# Dual projectors when the partial waves are relativistic

In the projector augmented-wave (PAW) method, a projector reads off how much of one atomic partial wave a smooth wave function contains. Vanderbilt's construction of these projectors assumes that the all-electron partial waves obey the Schrödinger equation, with the same kinetic operator that acts on the smooth waves. Replacing that equation by the Dirac equation gives corrections of order $\alpha^2$, where $\alpha$ is the fine-structure constant.

## The construction

We use Hartree atomic units and an s channel. A wave $\phi_i$ is represented by the real function $u_i(r)$, which is $r$ times its radial part, so the kinetic operator is $T=-\tfrac12\,d^2/dr^2$. Brackets are integrals over the sphere of core radius $r_c$: $\langle\phi_i|\phi_j\rangle=\int_0^{r_c}u_iu_j\,dr$. There are four premises.

1. Each all-electron wave vanishes at the origin and solves $(T+v)u_i=\varepsilon_iu_i$, with one real potential $v$ and distinct reference energies $\varepsilon_i$.
2. Each smooth wave $\tilde u_i$ vanishes at the origin, joins $u_i$ in value and slope at $r_c$, and equals $u_i$ beyond.
3. The local potential $\tilde v_{\rm loc}$ is real and equals $v$ beyond $r_c$.
4. The matrix $B$ defined below is invertible.

Define

$$|\chi_i\rangle=(\varepsilon_i-T-\tilde v_{\rm loc})|\tilde\phi_i\rangle,\qquad B_{ij}=\langle\tilde\phi_i|\chi_j\rangle,\qquad |\tilde p_i\rangle=\sum_j(B^{-1})_{ji}|\chi_j\rangle. \tag{1}$$

The projectors are dual to the smooth waves:

$$\langle\tilde p_i|\tilde\phi_k\rangle=\sum_jB_{kj}(B^{-1})_{ji}=\delta_{ik}.$$

This step makes no use of premise 1, the assumption under study.

## Where the assumption enters

**Confinement.** Beyond $r_c$, premises 2 and 3 give

$$\chi_i=(\varepsilon_i-v)u_i+\tfrac12u_i''. \tag{2}$$

Premise 1 makes this zero, so the projectors vanish outside the sphere.

**Symmetry.** In $B_{ij}-B_{ji}$ the local potential cancels. Integrating the kinetic terms by parts and using premise 2 leaves

$$B_{ij}-B_{ji}=\tfrac12W_{ij}(r_c)-(\varepsilon_i-\varepsilon_j)\langle\tilde\phi_i|\tilde\phi_j\rangle,\qquad W_{ij}=u_iu_j'-u_ju_i'. \tag{3}$$

Premise 1 gives $W_{ij}'=2(\varepsilon_i-\varepsilon_j)u_iu_j$. Integrating from the origin and inserting the result in (3) yields

$$B_{ij}-B_{ji}=(\varepsilon_i-\varepsilon_j)\,q_{ij},\qquad q_{ij}=\langle\phi_i|\phi_j\rangle-\langle\tilde\phi_i|\tilde\phi_j\rangle. \tag{4}$$

To see what (4) secures, set $D_{ij}=B_{ij}+\varepsilon_jq_{ij}$ and form the smooth Hamiltonian and overlap operator:

$$\tilde H=T+\tilde v_{\rm loc}+\sum_{ij}|\tilde p_i\rangle D_{ij}\langle\tilde p_j|,\qquad \tilde S=1+\sum_{ij}|\tilde p_i\rangle q_{ij}\langle\tilde p_j|.$$

Duality and $\sum_i|\tilde p_i\rangle B_{ik}=|\chi_k\rangle$ give the reference equation $\tilde H\tilde\phi_k=\varepsilon_k\tilde S\tilde\phi_k$. The operator $\tilde H$ is Hermitian when $D$ is symmetric. By (3), the asymmetry of $D$ is

$$\Delta_{ij}\equiv D_{ij}-D_{ji}=\tfrac12W_{ij}(r_c)-(\varepsilon_i-\varepsilon_j)\langle\phi_i|\phi_j\rangle. \tag{5}$$

Identity (4) is the statement $\Delta_{ij}=0$. Equation (5) holds without premise 1, and it contains neither $\tilde v_{\rm loc}$ nor the interior shape of the smooth waves. No choice of these can therefore remove a nonzero $\Delta_{ij}$.

## Dropping the assumption

Let $u_i$ now be the large component and $Q_i$ the small component of a Dirac $s_{1/2}$ wave, both vanishing at the origin. The reference energies exclude the rest energy and stay fixed, and no condition is imposed at infinity. With

$$g_i=u_i'-\frac{u_i}{r},\qquad M_i=1+\frac{\alpha^2}{2}(\varepsilon_i-v),$$

the radial Dirac equations read

$$g_i=\frac{2M_i}{\alpha}Q_i,\qquad Q_i'+\frac{Q_i}{r}=-\alpha(\varepsilon_i-v)u_i. \tag{6}$$

Premises 2 to 4 and the operator $T$ in (1) are kept, and $q_{ij}$ is built from the large components.

### The projectors acquire a tail

The definition of $g_i$ implies $u_i''=g_i'+g_i/r$. Differentiating the first of equations (6) and using the second gives

$$u_i''=\frac{M_i'}{M_i}g_i-2M_i(\varepsilon_i-v)u_i.$$

Since $M_i'=-\alpha^2v'/2$, equation (2) becomes

$$\chi_i=-\frac{\alpha^2}{4}\left[2(\varepsilon_i-v)^2u_i+\frac{v'g_i}{M_i}\right],\qquad r>r_c. \tag{7}$$

To order $\alpha^2$ at fixed $r$, we may set $M_i=1$ and use the Schrödinger waves on the right.

To keep the projectors confined, we cut $\chi_i$ off at $r_c$. The matrix $B$, duality and the reference equation inside the sphere are unchanged, because the brackets stop at $r_c$. Outside, the reference equation is left with the residual $(\tilde H-\varepsilon_i\tilde S)\tilde u_i=-\chi_i$, with $\chi_i$ given by (7).

### The symmetry identity acquires two terms

Equations (6) give

$$\frac{d}{dr}(u_iQ_j-u_jQ_i)=\alpha(\varepsilon_i-\varepsilon_j)(u_iu_j+Q_iQ_j). \tag{8}$$

The Wronskian can be written $W_{ij}=u_ig_j-u_jg_i$, so that

$$\tfrac12W_{ij}=\frac{u_iQ_j-u_jQ_i}{\alpha}+\frac{\alpha}{2}\left[(\varepsilon_j-v)u_iQ_j-(\varepsilon_i-v)u_jQ_i\right].$$

At $r_c$ the first term follows from integrating (8). Its large-component part cancels the overlap in (5), leaving

$$\Delta_{ij}=(\varepsilon_i-\varepsilon_j)\int_0^{r_c}Q_iQ_j\,dr+\frac{\alpha}{2}\Big[(\varepsilon_j-v)u_iQ_j-(\varepsilon_i-v)u_jQ_i\Big]_{r_c}.$$

To leading order $Q_i=\alpha g_i/2$. The corrected identity is thus $B_{ij}-B_{ji}=(\varepsilon_i-\varepsilon_j)q_{ij}+\Delta_{ij}$, with

$$\boxed{\Delta_{ij}\simeq\frac{\alpha^2}{4}\left\{(\varepsilon_i-\varepsilon_j)\int_0^{r_c}g_ig_j\,dr+\Big[(\varepsilon_j-v)u_ig_j-(\varepsilon_i-v)u_jg_i\Big]_{r_c}\right\}} \tag{9}$$

evaluated with Schrödinger waves. The volume term is the overlap of the small components, multiplied by the energy difference. The surface term arises because the mass factors $M_i$ differ from 1 at $r_c$.

Both terms can be absorbed in the overlap matrix. For $i\ne j$ define

$$\delta q_{ij}=\frac{\Delta_{ij}}{\varepsilon_i-\varepsilon_j}, \tag{10}$$

which is symmetric in $i$ and $j$, and set $\delta q_{ii}=0$. Using $q+\delta q$ in both $D$ and $\tilde S$ makes $D$ symmetric again. The reference equation inside the sphere survives, since $D_{ij}-\varepsilon_jq_{ij}$ still equals $B_{ij}$.

## Size of the correction in hydrogen

Take $v=-1/r$ with reference energies $\varepsilon_1$ = −0.5 hartree and $\varepsilon_2$ = 0.5 hartree. The Schrödinger waves with unit slope at the origin are

$$u_1=re^{-r},\qquad u_2=re^{-\mathrm{i}r}\,{}_1F_1(1+\mathrm{i};2;2\mathrm{i}r),$$

where ${}_1F_1$ is Kummer's function and $u_2$ is real.

We assume a core radius of 1.2 bohr. Inside it we assume the constant potential $\tilde v_{\rm loc}=-1/r_c$ and the smooth waves

$$\tilde u_i=r\left[\frac{u_i(r_c)}{r_c}+g_i(r_c)\,\frac{r^2-r_c^2}{2r_c^2}\right], \tag{11}$$

which match in value and slope. The results below belong to this model and are in atomic units.

| Quantity | Value |
|---|---|
| $\det B$, Schrödinger waves | −1.10 × 10⁻⁴ |
| $q_{12}$, Schrödinger waves | 0.0283 |
| $B_{12}-B_{21}$, Schrödinger waves | −0.0283 |
| Volume term of (9) | −2.04 × 10⁻⁶ |
| Surface term of (9) | −3.34 × 10⁻⁶ |
| $\Delta_{12}$ from (9) | −5.37 × 10⁻⁶ |
| $\delta q_{12}$ from (10) | 5.37 × 10⁻⁶ |

The first row confirms premise 4, and the next two confirm (4), since $\varepsilon_1-\varepsilon_2=-1$.

**Relative size.** Rescaling either wave multiplies $\delta q_{12}$ and $q_{12}$ by the same factor, so their ratio is independent of normalization. That ratio, the fractional correction to (4), is 1.90 × 10⁻⁴, or 3.6 times $\alpha^2$.

**Which term dominates.** The surface term is the larger one and supplies 62% of $\Delta_{12}$. Adding the small-component overlap to $q_{12}$ cancels the volume term and therefore leaves more than half of the asymmetry in place.

**The tail.** The ratio $\chi_i/u_i$ is the extra potential that $u_i$ would need in order to solve the Schrödinger equation. Just outside $r_c$, equation (7) gives 0.171 meV for the lower reference energy and −0.196 meV for the upper one.

The tail $\chi_i/\alpha^2$, from (7) to leading order, is plotted against $r$ outside the core radius of 1.2 bohr, for $\varepsilon_1$ = −0.5 hartree and $\varepsilon_2$ = 0.5 hartree and waves of unit slope at the origin. The tail of the bound wave dies away with $u_1$, whereas that of the unbound wave keeps oscillating, because the factor $(\varepsilon_2-v)^2$ multiplying $u_2$ tends to $\varepsilon_2^2$. Both would vanish under premise 1, and both are discarded when $\chi_i$ is cut off at $r_c$.

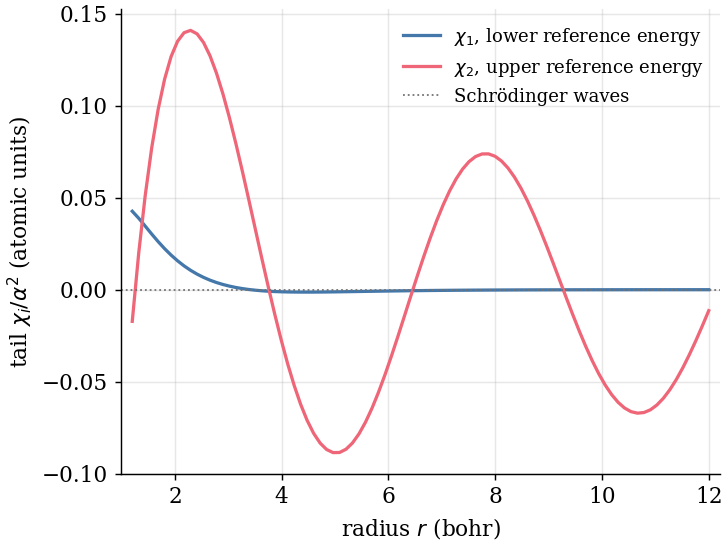

**A check without expansion.** Take the regular solutions of (6), normalized so that $u_i/r^\gamma\to1$ at the origin, with $\gamma=\sqrt{1-\alpha^2}$. Smoothing them by (11) and integrating $B$ and $q$ directly gives $\Delta_{12}$ = −5.37383 × 10⁻⁶, against −5.37395 × 10⁻⁶ from (9). The higher orders thus change the first correction by a fraction 2.3 × 10⁻⁵ of itself.